How much energy does it take to make a fresh crystal surface? On a computer, you take a slab a few atomic layers thick, subtract the energy the same layers would have deep inside the crystal, and share the remainder between the slab's two faces. A thicker slab keeps the faces from disturbing each other. But each extra layer also repeats any mistake in the energy you subtract.

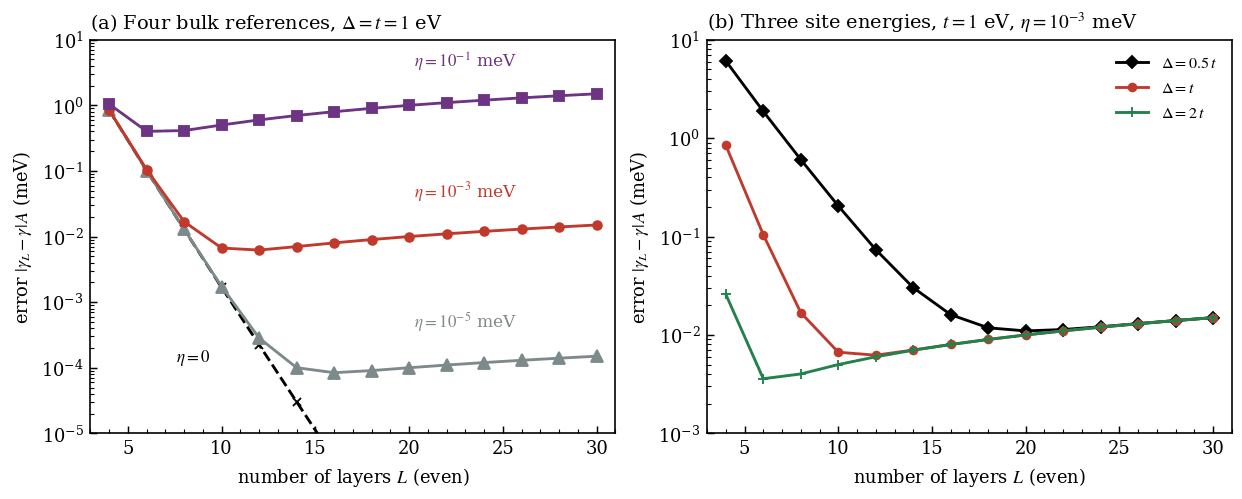

The crystal here is a simple electron model, not a named material. Its atoms alternate between a high and a low energy, $+\Delta$ and $-\Delta$, and $t$ sets how readily electrons hop between neighbours. The mistake $\eta$ is put in by hand: the subtracted energy is too high by $\eta$ per layer. The vertical axes show the resulting error for one patch of surface, of area $A$.

Start with the dashed line in the left panel, where there is no mistake. Only the disturbance between the faces is left, and it shrinks about eightfold with every two added layers. The coloured curves follow this descent, then leave it and climb slowly. On the climb the error is very nearly $L\eta/2$, the mistake counted once per layer and split between two faces. You can check this on any curve at $L=20$.

The best slab sits where the steep fall hands over to the slow climb. Find the lowest marker on each coloured curve, going from purple to red to grey. Each step makes the mistake a hundred times smaller, yet the best thickness moves by only a few layers. The descent explains why: at eightfold per two layers, a hundredfold drop takes about four and a half layers. **Multiplying the accuracy of the subtracted energy adds to the useful thickness.**

Now use the rule on a case that isn't drawn. In the right panel all three crystals share the same mistake, so their curves merge on the climb. They differ in how fast they fall. The black one, with the weakest contrast between its atoms, loses only about a factor of three per two layers. Suppose its mistake were cut a hundredfold, to $10^{-5}$ meV. Since $3^4=81$, the descent needs slightly more than eight further layers. Find the lowest black marker and count eight layers to the right: you land just short of the end of the axis. There $L\eta/2$ gives an error of about $1.4\times10^{-4}$ meV, with a small remainder from the faces on top.

The recipe relies on a steady, steep descent, which this crystal owes to the energy gap between its filled and empty electron states. In a metal, which has no such gap, the faces can feel each other over much greater distances, and a few extra layers buy far less.